The GW plasmaron in the one-boson model: a wrong reading and its repair

The first attempt in these notes is wrong. In it I take the second pole of Dyson's equation for a bound state of a hole and a plasmon, and I obtain a binding energy of 3.65 eV for a model in which that energy is zero.

1. Model and conventions

I set ħ = 1 and work at zero temperature. One electron level ε₀, with annihilation operator c, is coupled to one boson mode, the plasmon, with energy ωₚ > 0 and annihilation operator b. The coupling g > 0 acts when the level is empty:

H = ε₀c†c + ωₚb†b + g(1 − c†c)(b + b†).   (1)

The initial state has the level filled and no plasmon, and its energy is ε₀. Let |n⟩ be the state of n plasmons. Removing the electron leaves |0⟩ to evolve under

K = ωₚb†b + g(b + b†).   (2)

I measure frequency from the bare level, x = ω − ε₀, and omit the infinitesimal that moves poles off the real axis. The hole Green's function is

G(x) = ⟨0|(x + K)⁻¹|0⟩.   (3)

An eigenstate of K with energy E gives a pole at x = −E, whose weight is its squared overlap with |0⟩. The dimensionless coupling is a = g²/ωₚ².

The GW diagram contains one plasmon line and one hole line G₀. I put the pole of G₀ at ε₁ = ε₀ + δ. The intermediate state of hole and plasmon then lies at the frequency ε₁ − ωₚ, and

Σ = g²/(ω − ε₁ + ωₚ) = g²/(x + Δ),   Δ = ωₚ − δ.   (4)

I call δ = 0 the bare start. In the aligned start I choose δ so that the pole of G₀ coincides with the quasiparticle pole that it produces.

The setting is the band bottom of Na, which I represent by an electron gas with the given rₛ = 3.93. In Hartree atomic units its plasmon energy is ωₚ = √(3/rₛ³) and its Fermi wave number is kF = (9π/4)^(1/3)/rₛ. To fix g, I assume a single plasmon pole, with inverse dielectric function 1 + ωₚ²/(ω² − Ω²) and the assumed dispersion Ω(q) = ωₚ + q²/2. The squared coupling at wave vector q is the Coulomb interaction 4π/q² times the residue (1/2)ωₚ²/Ω. For a G₀ band ε₁ + q²/2, the occupied states contribute to the correlation self-energy at the band bottom

Σ = ∫ d³q/(2π)³ · (4π/q²) · (1/2)(ωₚ²/Ω) · 1/(ω − ε₁ − q²/2 + Ω),

where the integral covers q < kF. The q²/2 of the band cancels that of Ω in the last denominator, so this has the form (4), with g² equal to ωₚ²/π times the integral of 1/Ω(q) from 0 to kF. Hence

a = (1/π) √(2/ωₚ) arctan[kF/√(2ωₚ)].   (5)

As further premises I absorb static exchange in ε₀, drop the contribution of the empty states, and use these ωₚ and g in (1). The values are ωₚ = 6.05 eV, a = 0.603 and g = 4.70 eV. Every energy, weight and error below belongs to the Hamiltonian (1) with these parameters, and so to a model of the metal.

2. The wrong attempt

I insert (4) in Dyson's equation and call the result GD:

GD(x) = 1/(x − Σ) = (x + Δ)/(x² + Δx − g²).   (6)

The denominator is quadratic, so there are two poles. Their positions x±, separation S and weights Z± are

x± = (−Δ ± S)/2,   S = √(Δ² + 4g²),   Z± = (1 ± Δ/S)/2.   (7)

The upper pole is the quasiparticle. Alignment requires x₊ = δ. Putting x = δ in x = g²/(x + Δ) and using δ + Δ = ωₚ, I find δ = g²/ωₚ = aωₚ. Then Δ = (1 − a)ωₚ, and since (1 − a)² + 4a = (1 + a)²,

x₊ = aωₚ,   x₋ = −ωₚ,   S = (1 + a)ωₚ,
Z₊ = 1/(1 + a),   Z₋ = a/(1 + a).   (8)

Both poles are real, both weights are positive, and the weights add to one. A quasiparticle accompanied by an independent plasmon would give a line at x₊ − ωₚ. The second pole lies below that frequency by S − ωₚ, and I argue as follows.

Poles of a Green's function are eigenstates, so x₋ is a state of H in which hole and plasmon are bound, with binding energy B = S − ωₚ.   (9, wrong)

With (8) this gives B = aωₚ. My wrong answer is that the spectrum consists of a quasiparticle of weight 0.624 and a bound "plasmaron" of weight 0.376, which lies 9.70 eV below it and is bound by 3.65 eV.

3. The symptom

The binding energy changes when I change the starting point. For the bare start Δ = ωₚ, and (7) gives

S = √(ωₚ² + 4g²) = ωₚ√(1 + 4a).   (10)

Line (9) now yields B = 5.13 eV in place of 3.65 eV. The parameter δ does not occur in H, so no difference between eigenvalues of H can depend on it.

The sign is wrong as well. By (3), a lower frequency means a higher energy of the system left behind. With the aligned start the dressed hole has energy −x₊ = −aωₚ, and the dressed hole plus an independent plasmon has (1 − a)ωₚ. My supposed bound state has energy −x₋ = ωₚ. It lies above the sum of its constituents by aωₚ, whereas binding would put it below.

To see whether some better δ could rescue the two-line spectrum, I compare moments. Let mₖ be the sum over all poles of weight times xᵏ; it is the coefficient of 1/xᵏ⁺¹ in the expansion of the Green's function at large x. From (3), mₖ = (−1)ᵏ⟨0|Kᵏ|0⟩. I need two vectors:

K|0⟩ = g|1⟩,
K²|0⟩ = g²|0⟩ + gωₚ|1⟩ + g²√2|2⟩.

Their scalar products with |0⟩ and with each other give m₀ = 1, m₁ = 0 and

m₂ = g²,   m₃ = −g²ωₚ,   m₄ = g²ωₚ² + 3g⁴.   (11)

Expanding (6) gives the same m₀ and m₁, followed by

m₂ = g²,   m₃ = −g²Δ,   m₄ = g²Δ² + g⁴.   (12)

The third moment agrees if and only if Δ = ωₚ, and then the fourth falls short by 2g⁴. No choice of δ makes (6) the Green's function of H. The missing 2g⁴ is the squared norm of the two-plasmon component of K²|0⟩.

4. The faulty line

Equations (6) to (8) follow from the self-energy (4). The fault is in (9), where I applied to GD a property of G. The poles of G are eigenvalues of −K because G is a matrix element of the resolvent (3). The function GD is a matrix element of a different resolvent. Take the matrix K₂ in the basis |0⟩, |1⟩, with diagonal elements 0 and Δ and off-diagonal elements g. Inverting x + K₂ gives

⟨0|(x + K₂)⁻¹|0⟩ = (x + Δ)/[x(x + Δ) − g²] = GD(x).   (13)

So the two Dyson poles are eigenvalues of −K₂. This matrix is K with all states of two or more plasmons deleted and with the one-plasmon energy lowered by δ.

Second-order perturbation theory in g shows what the deletion does. In K the state |0⟩ is pushed down by |1⟩, by g²/ωₚ = aωₚ. The state |1⟩ is pushed up by |0⟩, by aωₚ, and down by |2⟩, by 2aωₚ, since ⟨2|K|1⟩ = g√2. Both levels therefore move by −aωₚ, and their distance stays ωₚ at this order. In K₂ the downward push of 2aωₚ is absent, and the shift δ stands in its place. Writing δ = λaωₚ with a fixed number λ, I get from (7)

S = ωₚ√[(1 − λa)² + 4a] = ωₚ[1 + (2 − λ)a + O(a²)].   (14)

At first order in a, the bare start (λ = 0) lacks the whole push and the aligned start (λ = 1) lacks half of it. What I called a binding energy is level repulsion between |0⟩ and |1⟩ that the truncation leaves uncompensated.

5. The mended derivation

I replace (9) by a diagonalisation of K. Define β = b + √a, where √a = g/ωₚ. It obeys [β, β†] = 1, and

K = ωₚβ†β − aωₚ.   (15)

The eigenstates |φₙ⟩ = (β†)ⁿ|φ₀⟩/√(n!), with β|φ₀⟩ = 0, form a complete set and have energies Eₙ = (n − a)ωₚ for n = 0, 1, 2, … The binding energy of one plasmon to the dressed hole is

B = E₀ + ωₚ − E₁ = 0.   (16)

The hole displaces the oscillator and leaves its frequency unchanged, so it neither binds nor repels a plasmon, at any g.

For the weights I use b|0⟩ = 0, which means β|0⟩ = √a|0⟩. It follows that ⟨φₙ|0⟩ = (√a)ⁿ⟨φ₀|0⟩/√(n!), and normalisation of |0⟩ fixes the squared overlap with |φ₀⟩ at exp(−a). Thus G has poles and weights

xₙ = (a − n)ωₚ,   wₙ = exp(−a) aⁿ/n!.   (17)

The quasiparticle lies at aωₚ with weight Z = exp(−a), and the satellites follow at equal steps ωₚ. The Poisson distribution wₙ has mean a and second, third and fourth central moments a, a and a + 3a². Since xₙ = −(n − a)ωₚ, these reproduce all of (11).

The same spectrum follows from the GW self-energy if I exponentiate in time. Let F(t) be the sum of wₙ exp(−ixₙt) over n, which is the sum of the residues of G(x)exp(−ixt). I write F = exp C and determine the cumulant C at order g². With the bare start G₀ = 1/x, and the term of that order in G is

G₀ΣG₀ = g²/[x²(x + ωₚ)] = aωₚ/x² − a/x + a/(x + ωₚ).

Taking residues with exp(−ixt) turns the three terms into −iaωₚt, −a and a·exp(iωₚt), so

C(t) = a[exp(iωₚt) − iωₚt − 1].   (18)

Expanding exp C in powers of a·exp(iωₚt) gives the frequencies (a − n)ωₚ with the weights exp(−a)aⁿ/n!. This is (17), so for the Hamiltonian (1) the second-order cumulant gives the whole spectrum.

I can now say what the second Dyson pole represents. The aligned GD has the right quasiparticle position and the right m₀, m₁ and m₂. It therefore has the right first and second moments of the distance from the quasiparticle line. In (17) that distance is nωₚ, with mean aωₚ and mean square (a + a²)ωₚ². A single satellite of weight Z₋ at distance S has to supply both:

Z₋S = aωₚ,   Z₋S² = (a + a²)ωₚ².   (19)

Dividing gives S = (1 + a)ωₚ, and then Z₋ = a/(1 + a), which is (8) again. The second pole is the mean position of the whole satellite series, with the n-th member weighted by n·wₙ.

6. Size of the error at rₛ = 3.93

Each line below gives, in order, the result (17), aligned GW, and GW with the bare start.

Quasiparticle shift from ε₀, in eV: 3.65; 3.65; 2.56
Distance to the first satellite, in eV: 6.05; 9.70; 11.18
Quasiparticle weight: 0.547; 0.624; 0.771
Weight of the first satellite: 0.330; 0.376; 0.229
Weight of all further satellites: 0.123; 0; 0

Aligned GW places the quasiparticle correctly and overestimates the satellite distance by aωₚ = 3.65 eV, which is 60 % of the true distance. For the bare start the excess is 5.13 eV, or 85 %.

Each of the two aligned weights exceeds its counterpart, w₀ or w₁, by the factor exp(a)/(1 + a) = 1.14. Together they absorb the weight 1 − (1 + a)exp(−a) = 0.123 that belongs to states with two or more plasmons.

Since 0 < a < 1 here, the supposed plasmaron at 9.70 eV from the quasiparticle falls between the first satellite at 6.05 eV and the second at 12.1 eV, where H has no state. Its whole "binding energy" of 3.65 eV is the error of the Dyson solution in the position of the first satellite.

The second Dyson pole drifts away from the first satellite as the coupling grows, at first twice as fast with the bare start as with the aligned one, while the true satellite stays at ωₚ from the quasiparticle. The plot shows the distances (8) and (10) and those of the exact spectrum (17) against a at fixed ωₚ = 6.05 eV, with the value for Na, a = 0.603, marked. The height of each GW curve above the line of the first satellite is the supposed binding energy (9).

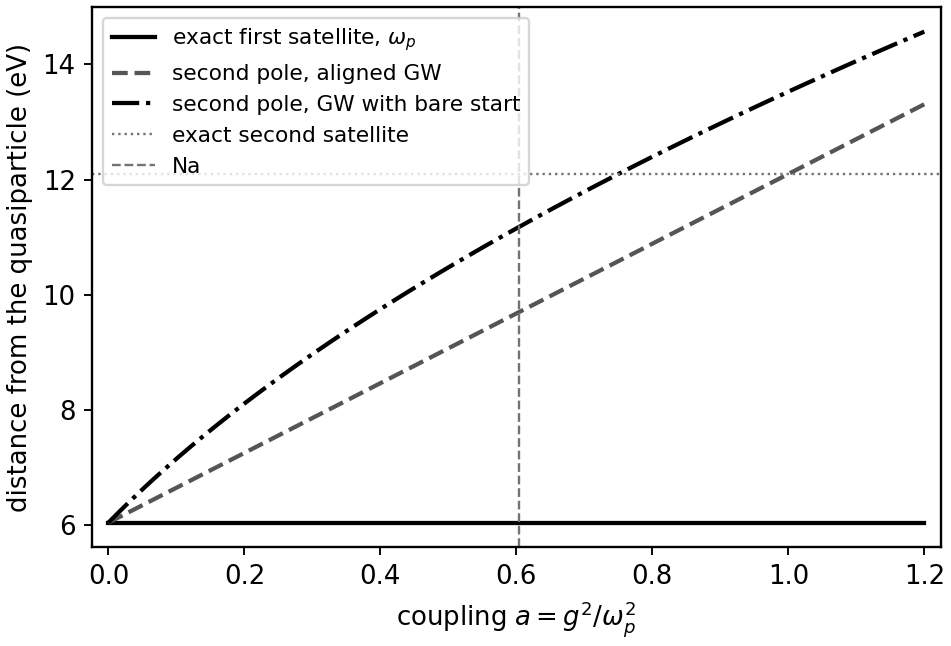

